\section*{Survival criterion for a facet between two neighbours}

\subsection*{Statement}

A growing crystal has three successive flat facets 1, 2 and 3 whose normals lie in one plane. The normal of facet 2 makes the angle $\alpha$ with that of facet 1 and the angle $\beta$ with that of facet 3, and the normals of 1 and 3 lie on opposite sides of it. Here $\alpha>0$, $\beta>0$ and $\alpha+\beta<\pi$. The facets advance along their normals with speeds $v_1$, $v_2$ and $v_3$. Define the threshold speed
\begin{equation}
v^{*}=\frac{v_1\sin\beta+v_3\sin\alpha}{\sin(\alpha+\beta)} .
\label{eq:threshold}
\end{equation}

\textbf{Convex crystal.} If both edges of facet 2 are convex, facet 2 shrinks if and only if $v_2>v^{*}$, that is,
\begin{equation}
v_2\sin(\alpha+\beta)>v_1\sin\beta+v_3\sin\alpha .
\label{eq:convex}
\end{equation}

\textbf{Concave groove.} If both edges are concave, so that facet 2 is the floor of a groove, it shrinks if and only if $v_2<v^{*}$, that is,
\begin{equation}
v_2\sin(\alpha+\beta)<v_1\sin\beta+v_3\sin\alpha .
\label{eq:concave}
\end{equation}

In both cases equality leaves the length of facet 2 constant. At constant speeds, a facet that shrinks vanishes after a finite time, provided that its two neighbours last that long. Fast facets thus vanish from the convex crystal and slow ones from the groove, where ``fast'' and ``slow'' mean above and below $v^{*}$. The threshold is in general not the speed of either neighbour.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The structure is uniform along a stripe axis perpendicular to all three normals. The problem is therefore two-dimensional, and the area of facet 2 per unit stripe length equals its length $L$ in the cross-section.
\item Each normal $\mathbf n_i$ is a unit vector pointing from the solid into the vapour. Facet $i$ lies on the line $\mathbf n_i\cdot\mathbf r=h_i(t)$, where $\mathbf r=(x,y)$ is measured from a fixed origin.
\item The speed $v_i=dh_i/dt$ is the same at every point of facet $i$, so each facet stays flat and keeps its orientation. The speeds may depend on time unless they are stated to be constant.
\item No further facet forms at the two edges of facet 2.
\end{enumerate}

Choose the $y$ axis along $\mathbf n_2$, and let facet 1 adjoin the left end of facet 2 and facet 3 the right end. A sign $\sigma$ treats both shapes together: $\sigma=+1$ for the convex crystal and $\sigma=-1$ for the groove.

\subsection*{Proof}

\textbf{Step 1: the normals.} Near facet 2 the convex solid is the intersection of the three half-planes $\mathbf n_i\cdot\mathbf r\le h_i$. In the groove it is the vapour that is an intersection, namely that of the half-planes $\mathbf n_i\cdot\mathbf r\ge h_i$. In both cases the points of facet 2 satisfy $y=h_2$ together with
\begin{equation}
\sigma(\mathbf n_i\cdot\mathbf r-h_i)\le 0,\qquad i=1,3 .
\label{eq:halfplanes}
\end{equation}
Facet 2 extends to the right from its edge with facet 1. Moving to the right must therefore lower $\sigma\,\mathbf n_1\cdot\mathbf r$, so the $x$ component of $\mathbf n_1$ has the sign of $-\sigma$. At the other edge the same argument gives the $x$ component of $\mathbf n_3$ the sign of $+\sigma$. With the stated angles to $\mathbf n_2$, the unit normals are
\begin{equation}
\mathbf n_1=(-\sigma\sin\alpha,\cos\alpha),\quad
\mathbf n_2=(0,1),\quad
\mathbf n_3=(\sigma\sin\beta,\cos\beta).
\label{eq:normals}
\end{equation}

\textbf{Step 2: the edges.} Insert $\mathbf r=(x,h_2)$ and $\mathbf n_1$ into (\ref{eq:halfplanes}). Since $\sigma^2=1$, the condition for $i=1$ becomes
\begin{equation}
-x\sin\alpha+\sigma(h_2\cos\alpha-h_1)\le 0 .
\end{equation}
Division by $\sin\alpha>0$ gives a lower bound on $x$, which is the position of the left edge:
\begin{equation}
x_{12}=\sigma\,\frac{h_2\cos\alpha-h_1}{\sin\alpha}.
\label{eq:left}
\end{equation}
For $i=3$ the condition is $x\sin\beta+\sigma(h_2\cos\beta-h_3)\le0$. It gives an upper bound, the position of the right edge:
\begin{equation}
x_{23}=\sigma\,\frac{h_3-h_2\cos\beta}{\sin\beta}.
\label{eq:right}
\end{equation}

\textbf{Step 3: the length.} Subtract (\ref{eq:left}) from (\ref{eq:right}) and bring the terms over a common denominator:
\begin{equation}
L=x_{23}-x_{12}
=\sigma\,\frac{h_1\sin\beta+h_3\sin\alpha-h_2(\sin\alpha\cos\beta+\cos\alpha\sin\beta)}{\sin\alpha\sin\beta}.
\end{equation}
The bracket is $\sin(\alpha+\beta)$ by the addition theorem, so
\begin{equation}
L=\sigma\,\frac{h_1\sin\beta+h_3\sin\alpha-h_2\sin(\alpha+\beta)}{\sin\alpha\sin\beta}.
\label{eq:length}
\end{equation}
This expression is the length of facet 2 as long as it is positive and facets 1 and 3 still adjoin facet 2.

\textbf{Step 4: the rate.} The angles are constant by premise 3. Differentiation of (\ref{eq:length}) replaces each $h_i$ by $v_i$:
\begin{equation}
\frac{dL}{dt}=\sigma\,\frac{v_1\sin\beta+v_3\sin\alpha-v_2\sin(\alpha+\beta)}{\sin\alpha\sin\beta}.
\label{eq:rate}
\end{equation}
The denominator is positive because both angles lie between 0 and $\pi$. For $\sigma=+1$ the rate is negative exactly when (\ref{eq:convex}) holds. For $\sigma=-1$ it is negative exactly when (\ref{eq:concave}) holds. If the two sides are equal, the rate is zero. Since $\alpha+\beta<\pi$, the factor $\sin(\alpha+\beta)$ is positive, and dividing by it turns the two inequalities into $v_2>v^{*}$ and $v_2<v^{*}$. This proves the criterion.

With the positive geometric factor
\begin{equation}
K=\frac{\sin(\alpha+\beta)}{\sin\alpha\sin\beta}=\cot\alpha+\cot\beta ,
\label{eq:K}
\end{equation}
the rate takes the short form
\begin{equation}
\frac{dL}{dt}=-\sigma K\,(v_2-v^{*}).
\label{eq:short}
\end{equation}

\textbf{Step 5: disappearance.} Let facet 2 have length $L_0$ at $t=0$. Integration of (\ref{eq:short}) gives
\begin{equation}
L(t)=L_0-\sigma K\int_0^t (v_2-v^{*})\,dt' .
\label{eq:integrated}
\end{equation}
If the speeds are constant and $\sigma(v_2-v^{*})>0$, this length reaches zero at
\begin{equation}
t_{\mathrm v}=\frac{L_0}{K\,|v_2-v^{*}|} .
\label{eq:time}
\end{equation}
The result requires that facets 1 and 3 keep a positive length up to $t_{\mathrm v}$, since (\ref{eq:length}) was derived with them as neighbours. At $t_{\mathrm v}$ the two edges coincide, and facets 1 and 3 meet in a single edge.

The disappearance is stable. Suppose that a short facet of length $\delta$, with the orientation and speed of facet 2, is later restored at this single edge, while the other speeds are unchanged. Equation (\ref{eq:short}) then applies again with the same negative rate, and the restored facet closes after the time $\delta/(K|v_2-v^{*}|)$.

\subsection*{Meaning of the threshold speed}

Extend the lines of facets 1 and 3 until they meet at a point $P$. They do meet, because $\alpha+\beta$ lies strictly between 0 and $\pi$ and the lines are therefore not parallel. The normals (\ref{eq:normals}) satisfy
\begin{equation}
\mathbf n_1\sin\beta+\mathbf n_3\sin\alpha=\mathbf n_2\sin(\alpha+\beta),
\label{eq:vector}
\end{equation}
since the $x$ components on the left cancel and the $y$ components add up to $\sin(\alpha+\beta)$. Take the scalar product of (\ref{eq:vector}) with the position of $P$, for which $\mathbf n_1\cdot\mathbf r_P=h_1$ and $\mathbf n_3\cdot\mathbf r_P=h_3$. The height of $P$ along $\mathbf n_2$ is then
\begin{equation}
h^{*}=\frac{h_1\sin\beta+h_3\sin\alpha}{\sin(\alpha+\beta)} .
\label{eq:hstar}
\end{equation}
Its time derivative is $v^{*}$. The threshold is thus the speed at which the meeting point of the neighbouring planes moves along the normal of facet 2. Inserting (\ref{eq:hstar}) into (\ref{eq:length}) gives
\begin{equation}
L=\sigma K\,(h^{*}-h_2).
\label{eq:gap}
\end{equation}

Because $L$ and $K$ are positive, $h^{*}>h_2$ on the convex crystal: $P$ lies in the vapour above facet 2. The facet shrinks when it gains on $P$, which requires $v_2>v^{*}$. In the groove $h^{*}<h_2$, so $P$ lies in the solid beneath the floor. The floor shrinks when $P$ gains on it, which requires $v_2<v^{*}$. The reversal of the inequality is this exchange of pursuer and pursued.

\subsection*{Comparison with the speeds of the neighbours}

Let $v_1$ and $v_3$ be positive and let $m$ be the smaller of them. Replacing both speeds in (\ref{eq:threshold}) by $m$ does not increase the numerator, so
\begin{equation}
v^{*}\ge m\,\frac{\sin\alpha+\sin\beta}{\sin(\alpha+\beta)} .
\label{eq:bound}
\end{equation}
The fraction exceeds 1, because
\begin{equation}
\sin\alpha+\sin\beta-\sin(\alpha+\beta)
=4\sin\frac{\alpha}{2}\,\sin\frac{\beta}{2}\,\sin\frac{\alpha+\beta}{2}>0 .
\label{eq:trig}
\end{equation}
Hence $v^{*}>m$. A facet that is no faster than its slower neighbour therefore lengthens on a convex crystal and shrinks in a groove.

If both neighbours have the same speed $v$, the bound (\ref{eq:bound}) becomes an equality with $m=v$. Writing the sum of sines as a product and $\sin(\alpha+\beta)$ by the double-angle formula gives
\begin{equation}
v^{*}=v\,\frac{\cos\frac{\alpha-\beta}{2}}{\cos\frac{\alpha+\beta}{2}} .
\label{eq:equal}
\end{equation}
For $v<v_2<v^{*}$ facet 2 is faster than both neighbours, yet it lengthens on the convex crystal and shrinks in the groove. The comparison that decides survival is therefore the one with $v^{*}$.

The condition $\alpha+\beta<\pi$ also marks where a convex facet can be outgrown. Equation (\ref{eq:rate}) was obtained from $0<\alpha<\pi$ and $0<\beta<\pi$ alone. If $\alpha+\beta\ge\pi$, then $\sin(\alpha+\beta)\le0$, and for positive speeds the numerator of (\ref{eq:rate}) is positive. A convex facet 2 then lengthens at every positive $v_2$.

\subsection*{Symmetric stripe}

Let a top facet of speed $v_{\mathrm c}$ lie between two equivalent sidewalls of speed $v_{\mathrm s}$, each tilted by $\theta<\pi/2$ from the top. Then $\alpha=\beta=\theta$, $v_1=v_3=v_{\mathrm s}$ and $v_2=v_{\mathrm c}$. Equations (\ref{eq:equal}) and (\ref{eq:K}) reduce to
\begin{equation}
v^{*}=\frac{v_{\mathrm s}}{\cos\theta},\qquad K=2\cot\theta .
\label{eq:symmetric}
\end{equation}
With $\sigma=+1$, the top width $L$ obeys
\begin{equation}
\frac{dL}{dt}=-2\cot\theta\left(v_{\mathrm c}-\frac{v_{\mathrm s}}{\cos\theta}\right),
\label{eq:stripe}
\end{equation}
and the top narrows if and only if $v_{\mathrm c}\cos\theta>v_{\mathrm s}$.

\subsection*{Numerical illustration: basal-plane top between $\{11\overline{2}2\}$ sidewalls}

Consider a model GaN stripe along $[1\overline{1}00]$ with a basal-plane top, whose normal is the $c$ axis, and the sidewalls $(11\overline{2}2)$ and $(\overline{1}\,\overline{1}22)$. Let $a_0$ and $c_0$ be the hexagonal lattice parameters.

\textbf{Tilt.} The plane $(11\overline{2}2)$ cuts the two basal axes, which enclose the angle $2\pi/3$, at distance $a_0$ from the origin, and the $c$ axis at height $c_0/2$. The line through the two basal intercepts lies at distance $a_0\cos(\pi/3)=a_0/2$ from the origin. The plane thus rises by $c_0/2$ over the horizontal distance $a_0/2$, so
\begin{equation}
\tan\theta=\frac{c_0/2}{a_0/2}=\frac{c_0}{a_0}.
\label{eq:tilt}
\end{equation}
The second sidewall has the opposite basal component of its normal and the same component along $c$. All three normals therefore lie in the plane perpendicular to the stripe axis, as premise 1 requires. For an assumed axial ratio $c_0/a_0$ of 1.63, the tilt is 58.5 degrees.

\textbf{Criterion.} Assume constant speeds of 0.6 nm/s for the top and 0.2 nm/s for each sidewall. Equation (\ref{eq:symmetric}) gives a threshold speed of 0.382 nm/s. The top is faster than this, so it shrinks.

The threshold rises with the sidewall tilt and crosses the top speed at 70.5 degrees; at smaller tilts the top shrinks, while at larger ones it widens although it is still faster than the sidewalls. The plot shows $v^{*}=v_{\mathrm s}/\cos\theta$ against $\theta$, with $v_{\mathrm s}$ fixed at 0.2 nm/s and $v_{\mathrm c}$ at 0.6 nm/s.

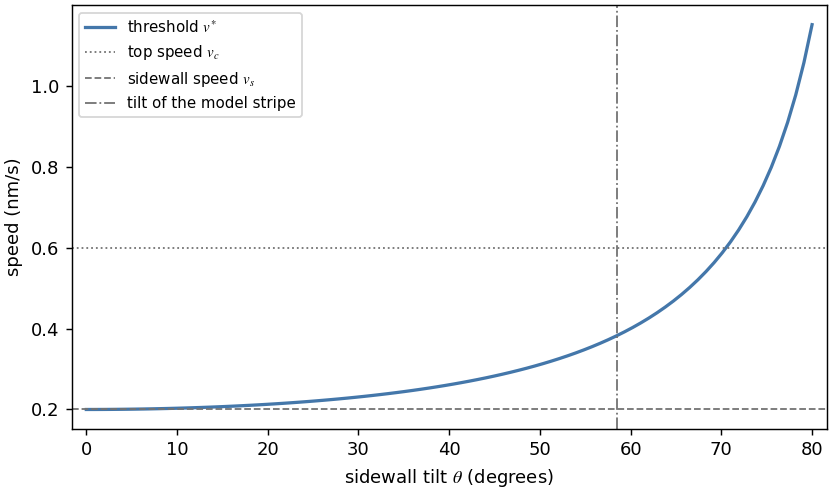

\textbf{Closing time.} By (\ref{eq:stripe}) the top width decreases by 0.267 nm per second. A top that is initially 2000 nm wide closes, by (\ref{eq:time}), after 7490 s.

\textbf{Neighbours.} Let the sidewalls end on a flat mask on which nothing grows, and let the stripe be isolated and initially 500 nm high. If $H$ is the height of the top above the mask, each sidewall has the length $H/\sin\theta$. Since $H$ increases, both sidewalls persist until the top closes, and the condition for (\ref{eq:time}) is met.

\textbf{Check from the base.} At closure the top has risen to $H_0+v_{\mathrm c}t_{\mathrm v}$, where $H_0$ is the initial height; this is 5000 nm. Each foot of the stripe moves outward along the mask with speed $v_{\mathrm s}/\sin\theta$, so the half-width of the base at closure is
\begin{equation}
b=\frac{L_0}{2}+H_0\cot\theta+\frac{v_{\mathrm s}t_{\mathrm v}}{\sin\theta},
\label{eq:base}
\end{equation}
which is 3060 nm. A triangular ridge on this base has the height $b\tan\theta$, or 5000 nm, equal to the height reached by the top. In this model the stripe therefore ends as a ridge bounded by the two $\{11\overline{2}2\}$ sidewalls.